\section*{How far off is the grid? Predicting the response of a sampled equilibrium for B2 NiAl}

\subsection*{The question}

An equilibrium in Ni--Al is computed by sampling every phase at fixed compositions. Let $x$ be the mole fraction of Al, $G$ the molar Gibbs energy per mole of atoms, and $h=1/N$ the spacing of the nodes $x=0,h,2h,\dots,1$. The starting case is an alloy at $x^0=\tfrac12$, with $T=1200$ K and $N=101$. The sampled minimum exceeds the true one by an amount $E$. What happens to $E$ if one condition is changed?

\begin{enumerate}
\item $N$ is raised to 303.
\item $N$ is lowered to 100.
\item The defect energy of the B2 phase is raised.
\item The alloy is moved next to pure Ni.
\item The temperature is raised to 1500 K.
\end{enumerate}

Write down a sign for each change now, and revise it as the tools arrive.

\subsection*{Tool 1: the linear programme}

For $C$ components, let node $i$ of the joint list of all phases have composition $x_{A,i}$ and energy $G_i$. With amounts $n_i$ as unknowns, the sampled problem is
\begin{equation}
\min_{n_i\ge 0}\ \sum_i n_iG_i\quad\text{with}\quad \sum_i n_i x_{A,i}=x_A^0,\qquad A=1,\dots,C .
\end{equation}
Energies and compositions are fixed numbers, so objective and constraints are linear.

\textbf{Pause.} How many nodes can a basic optimum use? There are $C$ equality constraints, so at most $C$ of the $n_i$ are positive; here $C=2$. The dual problem is
\begin{equation}
\max_{\mu_A}\ \sum_A x_A^0\mu_A\quad\text{with}\quad \sum_A x_{A,i}\,\mu_A\le G_i\ \text{ for all } i .
\end{equation}
Its variables are the chemical potentials of the sampled problem: they define a plane that lies below every node and touches the nodes in use. If a feasible set of amounts and a feasible plane give the same value, weak duality makes both optimal.

\subsection*{Tool 2: the error bound}

Every sampled mixture is also an allowed state of the full problem, so $E\ge0$. For a ceiling, take the true equilibrium and replace each phase by a mixture of its two neighbouring nodes with the same mean composition. The energy rises by the gap between chord and curve. If $G''\le K$ in that cell, with $G$ twice differentiable, the gap is at most
\begin{equation}
E_{\text{cell}}\le \tfrac18 K h^2 .
\end{equation}
With several phases, these gaps are weighted by the phase fractions, so the largest of them bounds $E$.

\textbf{Pause.} Does this help in the cell $0\le x\le h$ of a solution phase? The term $RT\,x\ln x$ has curvature $RT/x$, which is unbounded. Its chord gap is nevertheless finite: it equals $RT\,x\ln(h/x)$, with maximum $RTh/e$ at $x=h/e$. If the rest of $G$ has curvature between 0 and $K_s$ in the cell, then
\begin{equation}
E_{\text{edge}}\le \frac{RTh}{e}+\frac{K_sh^2}{8}.
\end{equation}

\subsection*{Tool 3: a narrow B2 phase}

The model has two phases. In B2, half the sites belong to Ni and half to Al. Let $y$ be the Al fraction on Ni sites and $z$ the Ni fraction on Al sites; there are no vacancies. Each mole of antisite atoms costs $\varepsilon$, assumed to be 60 kJ/mol. With $s(u)=u\ln u+(1-u)\ln(1-u)$,
\begin{equation}
G=G_0+\tfrac12\varepsilon(y+z)+\tfrac12RT\,[s(y)+s(z)],\qquad x-\tfrac12=\tfrac12(y-z).
\end{equation}
Energies are relative to the pure elements in the structure of the solution phase, and $G_0=-55$ kJ/mol is assumed. B2 is sampled for $0.4\le x\le 0.6$, an assumed range, and each node carries the $G$ minimised over $y$ and $z$.

Write $a=\varepsilon/RT$ and $\Lambda=\cosh a$. Minimising at fixed $x$ gives $y/(1-y)=e^{t-a}$ and $z/(1-z)=e^{-t-a}$ with one parameter $t$, and then
\begin{equation}
x-\tfrac12=\frac{\sinh t}{2(\Lambda+\cosh t)},\qquad \frac{dG}{dx}=RT\,t,\qquad G''=\frac{2RT(\Lambda+\cosh t)^2}{1+\Lambda\cosh t}.
\end{equation}
While $\cosh t<\Lambda-2/\Lambda$, the curvature falls with distance from $x=\tfrac12$. Its peak is
\begin{equation}
K=2RT(1+\Lambda),
\end{equation}
which is 411 $RT$ in the starting case.

The second phase is a solution with
\begin{equation}
G_s=RT\,[x\ln x+(1-x)\ln(1-x)]+L\,x(1-x),
\end{equation}
where $L=-120$ kJ/mol is assumed.

\subsection*{The starting case}

Since $N$ is odd, $x=\tfrac12$ lies midway between two nodes. Mix these two B2 nodes in equal amounts. For the plane, take $\mu_{\text{Ni}}=\mu_{\text{Al}}=G(\tfrac12+\tfrac h2)$. No B2 node lies below it, because $G$ is convex and symmetric about $\tfrac12$. No solution node does either, because $G_s\ge L/4-RT\ln2$, which is higher. The mixture is therefore optimal. The same argument with a plane at $G(\tfrac12)$ shows that the true equilibrium is B2 alone.

Hence $E=G(\tfrac12+\tfrac h2)-G(\tfrac12)$, and both chemical potentials are too high by this $E$. To evaluate it, use
\begin{equation}
G-RT\,t\,(x-\tfrac12)=G_0-\tfrac12RT\ln\!\left[2e^{-a}(\Lambda+\cosh t)\right].
\end{equation}
Subtracting the value at $t=0$ gives
\begin{equation}
E(h)=\frac{RT}{2}\left[h\,t_h-\ln\frac{\Lambda+\cosh t_h}{\Lambda+1}\right],\qquad
e^{t_h}=\frac{h\Lambda+\sqrt{h^2\Lambda^2+1-h^2}}{1-h}.
\end{equation}
The result is $E=41.4$ J/mol, below the ceiling $Kh^2/8=50.2$ J/mol.

\subsection*{Change 1: three times as many intervals}

\textbf{Predict.} Does $E$ fall by a factor of three, of nine, or something else?

\textbf{Reasoning.} The ceiling falls ninefold. The excess itself falls by less: the smaller cell keeps only the neighbourhood of $x=\tfrac12$, where the curvature is highest, so $E/h^2$ rises. The new $E$ must lie between one ninth of the old $E$ and one ninth of the old ceiling, that is, between 4.60 and 5.58 J/mol.

\textbf{Calculation.} $E=5.40$ J/mol, a fall by a factor of 7.67.

\subsection*{Change 2: one interval fewer}

\textbf{Predict.} The spacing grows slightly. Does $E$ grow too?

\textbf{Reasoning.} With $N=100$ a node sits at $x=\tfrac12$. The true equilibrium is now in the list, so $E=0$. The ceiling has grown, but it bounds the worst position within a cell, and the alloy has left that position.

\textbf{Pause.} Are the chemical potentials now fixed as well? One node carries the whole alloy, while two potentials are sought. The plane can tilt about that node until it touches a neighbour:
\begin{equation}
\tfrac12(\mu_{\text{Ni}}+\mu_{\text{Al}})=G(\tfrac12),\qquad
|\mu_{\text{Al}}-\mu_{\text{Ni}}|\le\frac{G(\tfrac12+h)-G(\tfrac12)}{h}.
\end{equation}

\textbf{Calculation.} The numerator is the function $E$ evaluated at $2h$, and the limit on the difference is 13.4 kJ/mol. Throughout this range the plane stays below the solution nodes. The true difference is zero, so a correct energy here comes with undetermined potentials.

\subsection*{Change 3: costlier defects}

Let $\varepsilon$ rise to an assumed 70 kJ/mol.

\textbf{Predict.} The phase becomes narrower. Does the excess follow the curvature?

\textbf{Reasoning.} The peak curvature, and with it the ceiling, grows by the factor 2.72. For the excess, differentiate $G$ at fixed $x$. Since $y$ and $z$ are stationary, $\partial G/\partial\varepsilon=(y+z)/2$. With $y_0$ the defect fraction at $x=\tfrac12$,
\begin{equation}
\frac{\partial E}{\partial\varepsilon}=\frac{y+z}{2}-y_0=\frac{\sinh a}{2}\left[\frac1{\Lambda+1}-\frac1{\Lambda+\cosh t_h}\right]>0 .
\end{equation}
At the node $y=z+h$ and $z<y_0$, so this derivative is less than $h/2$. The excess must rise, but by less than $h\,\Delta\varepsilon/2=49.5$ J/mol.

\textbf{Calculation.} $E=78.0$ J/mol, a rise of 36.6 J/mol. The ceiling is now 136 J/mol.

\subsection*{Change 4: an alloy next to pure Ni}

Return to the starting case and move the alloy to $x^0=h/e$.

\textbf{Predict.} The curvature is unbounded in this cell. Is the excess larger than for B2?

\textbf{Reasoning.} At this composition the solution is the equilibrium phase: its tangent line passes below the whole B2 range. The chord between its first two nodes also passes below all B2 nodes, so the programme selects these two nodes. Apart from $RT\,x\ln x$, the curvature of $G_s$ is positive and at most $K_s=RT/(1-h)-2L$. The excess therefore lies between $RTh/e=36.3$ J/mol and the ceiling 39.4 J/mol. Both are below the B2 value, so the sign is negative.

\textbf{Calculation.} $E=39.2$ J/mol.

\textbf{Pause.} Does this order survive a grid with $N=303$? The leading edge term scales as $h$, so it falls threefold. At $h/e$ of the new first cell the excess is 12.4 J/mol, against 5.40 J/mol for B2 at $x=\tfrac12$. The order is reversed.

The plot below shows both excesses and the B2 ceiling against $N$, with $T=1200$ K, $\varepsilon=60$ kJ/mol and $L=-120$ kJ/mol held fixed; the B2 curves apply to odd $N$, where $x=\tfrac12$ lies midway between nodes. The two excesses cross close to the starting value $N=101$, and on finer grids the alloy next to pure Ni has the larger one. The B2 excess also approaches its ceiling as the grid is refined.

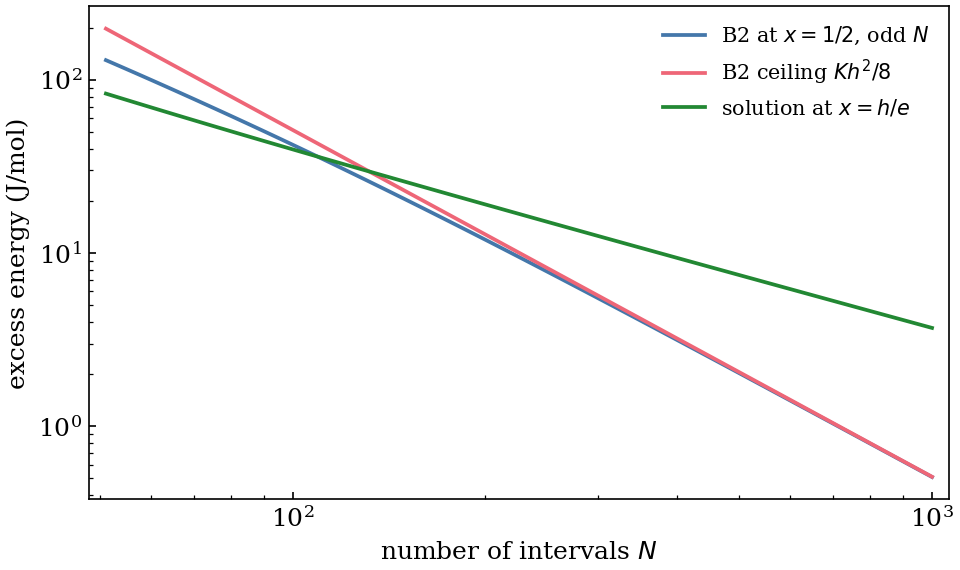

\subsection*{Change 5: a higher temperature}

Return to $N=101$ and raise $T$ to 1500 K, with $\varepsilon$, $G_0$ and $L$ held constant.

\textbf{Predict.} Give one sign for B2 at $x=\tfrac12$ and one for the alloy at $x=h/e$.

\textbf{Reasoning.} For B2, the logarithmic derivative of the peak curvature is
\begin{equation}
\frac{d\ln K}{d\ln T}=1-a\tanh\frac a2 ,
\end{equation}
which is $-4.98$ at the starting temperature. Treated as a constant exponent, it predicts that the ceiling is multiplied by 0.329. Because $a$ shrinks on heating, the exponent moves towards zero and the real fall is smaller. Next to pure Ni, the term $RTh/e$ is multiplied by $T_2/T_1=1.25$, where $T_1$ and $T_2$ are the old and new temperatures, so that ceiling rises.

\textbf{Calculation.} The B2 ceiling is multiplied by 0.380, to 19.1 J/mol. This is already below the old excess, which proves the sign, and the new excess is 18.6 J/mol. At $x=h/e$ the excess rises from 39.2 to 48.3 J/mol.

\subsection*{Check your predictions}

\begin{tabular}{lll}
Change & Response of $E$ & New $E$ (J/mol)\\
\hline
$N$ from 101 to 303 & falls, by less than ninefold & 5.40\\
$N$ from 101 to 100 & vanishes & 0\\
$\varepsilon$ raised & rises, by less than $h\,\Delta\varepsilon/2$ & 78.0\\
$x^0$ moved to $h/e$ & falls & 39.2\\
$T$ raised, $x^0=\tfrac12$ & falls & 18.6\\
$T$ raised, $x^0=h/e$ & rises & 48.3
\end{tabular}

The first five rows are compared with the starting value of 41.4 J/mol, the last with 39.2 J/mol. All values belong to the two-phase model with its assumed parameters.